# When deuterium desorption lifts the arrest of SiD₃ decomposition

On a Si(111) surface treated as a well-mixed one-site model, each fragment and each D atom holds one site. Two irreversible steps consume vacancies (*):

$$\mathrm{SiD_3}+{*}\xrightarrow{k_1}\mathrm{SiD_2}+\mathrm{D},\qquad \mathrm{SiD_2}+{*}\xrightarrow{k_2}\mathrm{SiD}+\mathrm{D}$$

Let $A$, $B$, $C$, $\theta$ and $V$ be the fractions of sites holding SiD₃, SiD₂, SiD, D and nothing. Initially $A=A_0$, $V=V_0$ and $B=C=\theta=0$. The assumption examined here is that **no deuterium desorbs**.

## Where the assumption enters

With the vacancy time $d\tau=V\,dt$, the fragment equations are linear:

$$\frac{dA}{d\tau}=-k_1A,\qquad \frac{dB}{d\tau}=k_1A-k_2B$$

For $k_1\neq k_2$ they give

$$A=A_0e^{-k_1\tau},\qquad B=\frac{k_1A_0}{k_2-k_1}\left(e^{-k_1\tau}-e^{-k_2\tau}\right)$$

The first step has occurred $A_0-A$ times per site and the second $A_0-A-B$ times. If nothing frees a site, then

$$V=f(\tau)=V_0-2(A_0-A)+B$$

This balance is where the assumption enters. Since $df/d\tau=-(k_1A+k_2B)<0$, $f$ falls from $V_0$ towards $2(V_0/2-A_0)$. For $V_0/2<A_0$ it crosses zero at a finite $\tau_*$. The layer approaches this state as $t\to\infty$, with $A_*,B_*>0$ left unconverted.

## Dropping it

Let two D atoms leave as D₂ at the rate $k_d\theta^2$ per site, freeing two sites. Each decomposition step turns a vacancy into D and desorption does the reverse, so $\theta=V_0-V$. With $G$ the sites freed so far,

$$V=f(\tau)+G,\qquad \frac{dG}{dt}=2k_d(V_0-V)^2$$

The fragment solutions in $\tau$ are unchanged, but the arrest is lifted. If $\tau$ stayed bounded, $V$, whose time derivative is bounded, would tend to zero. Then $dG/dt\to2k_dV_0^2$ and $G$ would grow without limit, contradicting $V=f+G\le V_0$. Hence $\tau\to\infty$, and all fragments become SiD.

## The first correction

Start a hold at $t=0$ in the arrested state, with desorption now allowed and $G=0$. Write $\tau=\tau_*+\delta$ and $s=k_1A_*+k_2B_*$. To first order in $k_d$ at fixed $t$, $f=-s\delta$ and $G=gt$, where $g$ is the value $2k_dV_0^2$ of $dG/dt$ at vanishing $V$. Since $d\tau/dt=V$,

$$\frac{d\delta}{dt}=-s\delta+gt,\qquad \delta=\frac{g}{s}\left[t-\frac{1-e^{-st}}{s}\right]$$

The extra SiD coverage is therefore

$$\boxed{\Delta C=k_2B_*\,\frac{g}{s}\left[t-\frac{1-e^{-st}}{s}\right],\qquad g=2k_dV_0^2}$$

## Size in the SiD₃ model

Take $A_0$ = 0.4, $V_0$ = 0.6 and a hold of 60 s. The assumed rate constants are $k_1$ = 1 s⁻¹, $k_2$ = 0.5 s⁻¹ and $k_d$ = 10⁻⁴ s⁻¹. Because $k_1$ is twice $k_2$, the balance reduces to $f=V_0-2\left(1-e^{-k_2\tau}\right)A_0$, so

$$\tau_*=\frac{1}{k_2}\ln\frac{A_0}{A_0-V_0/2}$$

| Quantity | Value |
|---|---|
| $\tau_*$ | 2.77 s |
| $A_*$ | 0.0250 |
| $B_*$ | 0.150 |
| Arrested SiD coverage $C_*$ | 0.225 |
| $s$ | 0.100 s⁻¹ |
| $\Delta C$ after the hold | 0.00270 |

The first correction raises the SiD coverage by 1.20 % of its arrested value. This is a result of the model with its assumed rate constants.

The plot below shows the first correction $\Delta C$ against the hold time $t$, with $A_0$, $V_0$ and the rate constants fixed at the values above, beside the line $k_2B_*\,gt/s$ that would hold if every freed site were consumed at once. The correction starts more slowly and then approaches a parallel to this line, delayed by $1/s$ = 10 s.

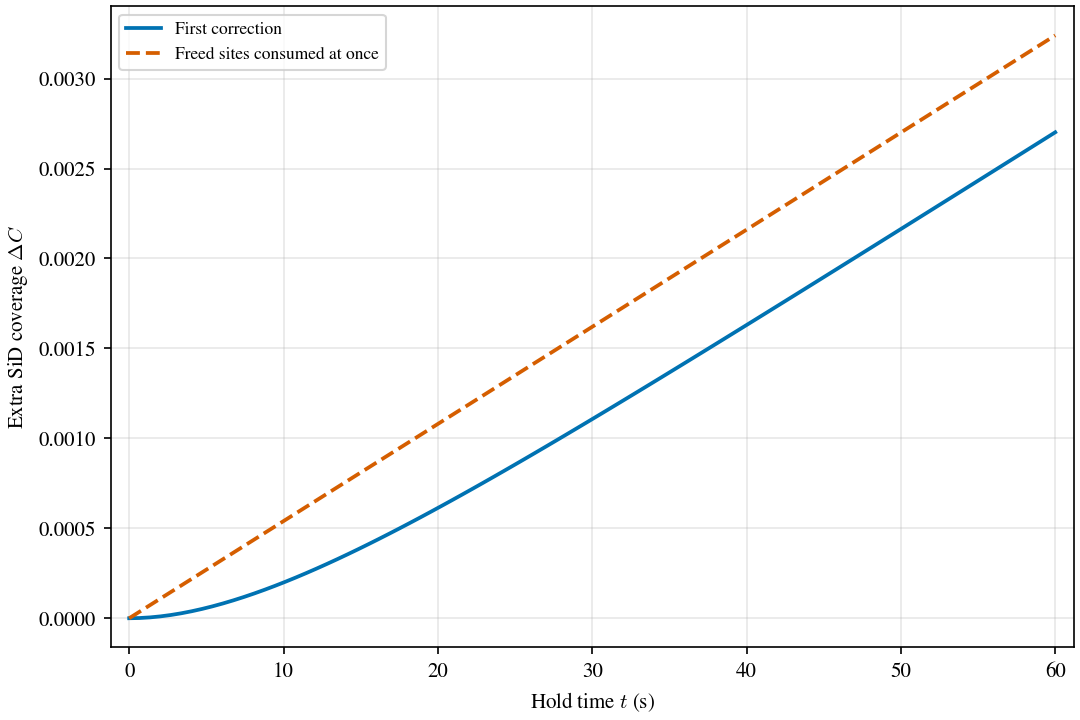

